Largest number of tiers within a temperature budget

N equal tiers are stacked above one footprint, and all their heat leaves through the bottom. Tier 1 is nearest the sink and tier N is farthest from it. The problems below lead from the heat balance to the largest N that a temperature budget permits, and then apply the result to mobile logic with a weak passive heat path.

Premises and symbols

• The state is steady and heat flows along the stack axis. The side walls and the far face of tier N are adiabatic.
• Each tier releases the same power per footprint area, q > 0, in a thin active plane. "Tier temperature" means the temperature of that plane.
• Rₛ > 0 is the resistance from the plane of tier 1 to the ambient. R > 0 is the resistance between neighbouring planes, including silicon, wiring layers and bond.
• Both resistances are multiplied by the footprint area, so their unit is K·cm²/W. They do not depend on temperature.
• θₖ is the rise of tier k above ambient. The budget D > 0 requires θₖ ≤ D for every tier.

Problem 1. Heat through each gap

How much flux crosses the gap between tiers j and j+1, and how much enters the sink path?

Solution. Draw a box around tiers j+1 to N. Its side walls and far face pass no heat, and its stored energy is constant. Everything released inside must therefore leave through the gap below tier j+1. The box holds N − j tiers, so

flux through gap j = (N − j)q, for j = 1, …, N − 1.

A box around all N tiers gives the flux into the sink path:

flux into the sink path = Nq.

The gap nearest the sink carries (N − 1)q, while the farthest gap carries q. Equal resistances thus produce unequal temperature steps.

Problem 2. Temperature of every tier

Find θₖ and identify the hottest tier.

Solution. Begin at the ambient and add one temperature step per resistance. The sink path contributes NqRₛ, which is the rise of tier 1. Gap j then contributes (N − j)qR. Tier k lies beyond gaps 1 to k − 1, so

θₖ = NqRₛ + qR Σⱼ (N − j), with j running from 1 to k − 1.

The sum has k − 1 terms. The constant part gives (k − 1)N, and the part with j gives k(k − 1)/2. Their difference is (k − 1)(2N − k)/2, hence

θₖ = q[NRₛ + R(k − 1)(2N − k)/2].

Each step (N − j)qR is positive, so the temperature increases with distance from the sink and tier N is the hottest. Setting k = N gives

θ_N = q[NRₛ + RN(N − 1)/2].

The sink term grows in proportion to N. The inter-tier term grows with N(N − 1)/2, because an added tier sends its heat through every gap beneath it.

A check with N = 2: the sink path carries 2q and the single gap carries q. The upper tier is therefore at 2qRₛ + qR, in agreement with the formula.

Problem 3. The largest tier count

For fixed q, Rₛ, R and D, find the largest permitted N.

Solution. Since tier N is the hottest, the whole budget reduces to one condition:

q[NRₛ + RN(N − 1)/2] ≤ D.

Multiply by 2/(qR), which is positive, and collect powers of N:

N² + (2Rₛ/R − 1)N − 2D/(qR) ≤ 0.

Replace N by a real variable x for the moment. The left side is a parabola that opens upward, and its value at x = 0 is negative. It therefore has one negative and one positive root, and the condition holds from x = 0 up to the positive root

x* = 1/2 − Rₛ/R + √[(Rₛ/R − 1/2)² + 2D/(qR)].

The permitted tier counts are the whole numbers from 1 to x*. The largest is

N_max = integer part of x*.

Two boundary cases follow from the same condition.

• If x* is itself a whole number, that count is permitted and its hottest tier sits at D.
• If D < qRₛ, one tier already exceeds the budget. Then x* < 1 and the formula returns zero.

Rounding x* to the nearest whole number would be wrong whenever it rounds upward: the resulting count lies beyond the positive root and violates the budget.

Problem 4. What happens to the total flux?

Now let the tier flux be adjustable. For each N, choose the equal tier flux that brings the hottest tier to D. Find the total flux Φ_N and show how it changes when a tier is added.

Solution. Write the tier flux as Φ_N/N and insert it into θ_N = D. One factor N cancels:

Φ_N[Rₛ + (N − 1)R/2] = D,

Φ_N = D/[Rₛ + (N − 1)R/2].

The bracket is the effective resistance seen by the total flux. Its second part is the mean resistance between a tier and tier 1: the distances are 0, R, 2R, …, (N − 1)R, and their mean is (N − 1)R/2.

For one more tier the loss is

Φ_N − Φ_{N+1} = (DR/2)/{[Rₛ + (N − 1)R/2][Rₛ + NR/2]}.

Every factor is positive, so the permitted total flux falls with each added tier. The permitted flux per tier, Φ_N/N, falls as well, since its numerator decreases and its denominator increases.

The ratio to a single tier is

Φ_N/Φ₁ = Rₛ/[Rₛ + (N − 1)R/2].

This ratio has a second meaning. In a stack of N tiers, the sink path takes NqRₛ of the full rise θ_N. Dividing the two gives the same expression. The share of the rise taken by the sink path therefore equals the share of single-tier total flux that the stack retains.

The ratio reaches one half when (N − 1)R/2 = Rₛ, that is, at N = 1 + 2Rₛ/R. For N → ∞ the product NΦ_N tends to 2D/R, so the permitted total flux tends to zero as 2D/(NR).

Problem 5. A weak sink path

Suppose Rₛ is much larger than R. Find a bound on the tier count that no improvement of the bonds can exceed. Then find what R or Rₛ must become to permit a chosen number M ≥ 2 of tiers.

Solution. The inter-tier term in θ_N is never negative. Dropping it from the budget leaves a necessary condition:

N ≤ x₀, where x₀ = D/(qRₛ).

This bound holds for every R. To see how x* approaches it, multiply the numerator and denominator of x* by the conjugate expression:

x* = (2D/q)/{Rₛ − R/2 + √[(Rₛ − R/2)² + 2DR/q]}.

This form has no division by R. At R = 0 its value is x₀. Its derivative with respect to R at that point is −x₀(x₀ − 1)/(2Rₛ), so to first order in R

x* ≈ x₀ − x₀(x₀ − 1)R/(2Rₛ).

For x₀ > 1 the bonds thus lower x* from the bound set by the sink path.

For a chosen M, divide the budget condition by Mq:

Rₛ + (M − 1)R/2 ≤ D/(Mq).

With Rₛ held fixed, this requires

R ≤ 2[D/(Mq) − Rₛ]/(M − 1).

A positive R can satisfy it if M < x₀. With R held fixed, it requires

Rₛ ≤ D/(Mq) − (M − 1)R/2,

which a positive Rₛ can satisfy if the right side is positive.

The two resistances enter with weights 1 and (M − 1)/2. For M > 3, removing one unit of R therefore gains more than removing one unit of Rₛ. The relative change needed can still be smaller for Rₛ, because Rₛ is the larger quantity. The next problem shows such a case.

Problem 6. Mobile logic tiers on a passive heat path

A model stack of logic tiers has a footprint of 1 cm², and each tier dissipates 0.5 W. The ambient is at 308 K and no tier may exceed 348 K. Heat passes from tier 1 to a casing with an outer area of 100 cm², which gives it to the surrounding air without a fan.

The model uses these assumed parameters:

• internal resistance from tier 1 to the casing, Rᵢ = 5 K/W;
• heat transfer coefficient of the casing, h = 10 W/(m²·K), constant and including radiation;
• inter-tier resistance, R = 1 K·cm²/W.

The casing is taken as isothermal. How many tiers fit the budget, and what would permit one more?

Solution.

Step 1: the sink resistance. The internal path and the casing surface are in series. With footprint A and casing area S,

Rₛ = A[Rᵢ + 1/(hS)] = 15 K·cm²/W.

The factor A converts K/W into the area-based unit used for the stack. The ratio Rₛ/R is 15, so the sink path is the weak part.

Step 2: the count. The tier flux is q = 0.500 W/cm² and the budget is D = 40 K. Problem 3 gives

x* = 4.74, hence N_max = 4.

The sink path alone would give x₀ = 5.33, whose integer part is 5. In this model the inter-tier resistance costs one tier.

Step 3: check by direct evaluation. Each line gives the hottest-tier rise at the stated tier power, followed by the permitted total flux from Problem 4 and its equal share per tier.

N = 1: rise 7.50 K; total 2.67 W/cm²; per tier 2.67 W/cm²
N = 2: rise 15.5 K; total 2.58 W/cm²; per tier 1.29 W/cm²
N = 3: rise 24 K; total 2.50 W/cm²; per tier 0.833 W/cm²
N = 4: rise 33 K; total 2.42 W/cm²; per tier 0.606 W/cm²
N = 5: rise 42.5 K; total 2.35 W/cm²; per tier 0.471 W/cm²

The rise passes D between N = 4 and N = 5. Between the same two lines, the permitted flux per tier drops below the required q. Both readings give the count found in Step 2.

Step 4: where the budget goes. With four tiers running, the rise divides into three parts:

• casing to air, NP/(hS): 20 K;
• tier 1 to casing, NPRᵢ: 10 K;
• tier 1 to tier 4, 6qR: 3 K.

The first two parts form the sink path and make up 90.9 percent of the rise. By Problem 4, the four-tier stack can therefore dissipate that same percentage of the total power permitted for a single tier. The total would fall to one half at N = 31.

Step 5: a fifth tier. Put M = 5 into the conditions of Problem 5 and change one quantity at a time.

• Better bonds: R must fall to 0.500 K·cm²/W, a reduction of 50 percent.
• Better sink path: Rₛ must fall to 14 K·cm²/W, a reduction of 6.67 percent. With the casing unchanged, this means an internal resistance Rᵢ of 4 K/W.
• Lower power: each tier must dissipate at most 0.471 W.

In absolute terms the bonds need the smaller change, as their weight (M − 1)/2 = 2 predicts. In relative terms the sink path needs the smaller change.

The real-valued tier limit x* is plotted against the inter-tier resistance R for internal resistances Rᵢ of 5 K/W and 4 K/W, with the tier flux at 0.500 W/cm², the budget at 40 K and the casing unchanged. With the original Rᵢ, the curve reaches five tiers only when R is lowered to 0.500 K·cm²/W. With the lower Rᵢ, it reaches five at the assumed R of 1 K·cm²/W.

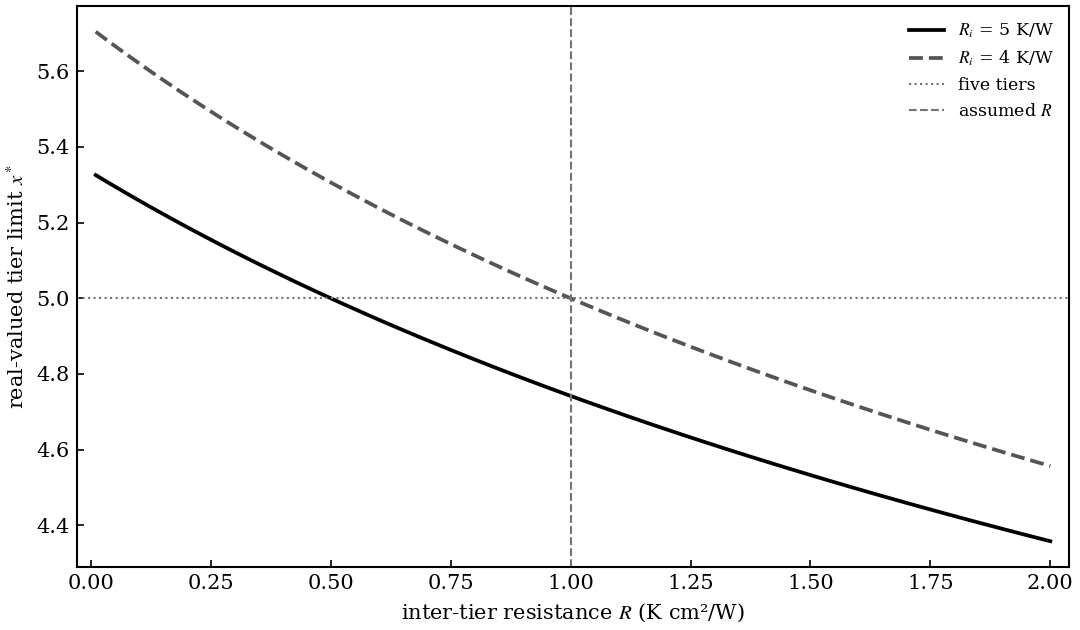

A sixth tier at the original power is out of reach for better bonds alone, since x₀ is below 6. It requires a lower Rₛ, a lower tier power or a larger budget D.